# Finding the size and order of an ice disc from its potential

Each disc is a model sheet of ferroelectric ice, with its molecular dipoles held fixed. A small patch of such a dipole layer contributes a potential proportional to its dipole moment per area and to the solid angle it fills, seen from the probe.

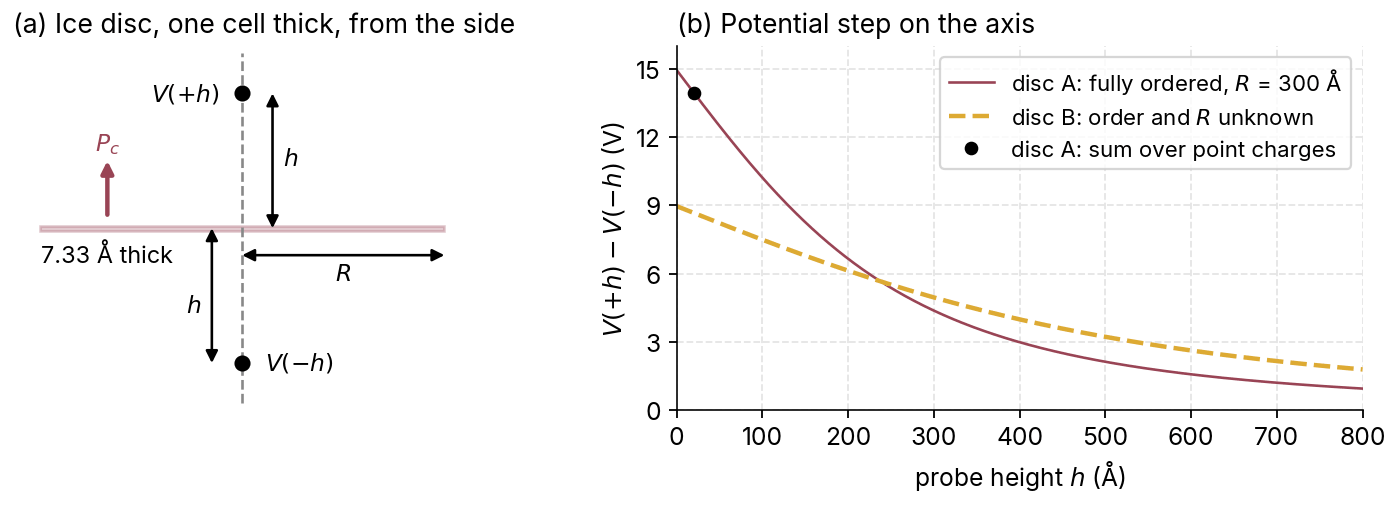

**Start at the left edge of (b).** Very close to the sheet, the disc fills half of all directions, whatever its radius. The intercept therefore depends only on the dipole moment per area. Both discs have the same thickness and the same molecules, so the ratio of intercepts gives disc B's net order: $f \approx 9/15 = 0.6$ of full alignment.

**Now move away.** From height $h$, the rim lies at an angle $\theta$ from the axis, with $\tan\theta = R/h$. The disc fills a solid angle $2\pi(1-\cos\theta)$. This is half its starting value when $\cos\theta = 1/2$, so $\theta = 60^\circ$ and

$$R = \sqrt3\,h_{1/2}.$$

Order cancels out of this condition: it scales the whole curve but leaves $h_{1/2}$ unchanged.

**Read off the radius.** Find where the dashed curve has dropped to 4.5 V, and multiply that height by 1.73. You should get roughly 600 Å, twice the radius of disc A. The weaker disc wins beyond the crossing because it is wider.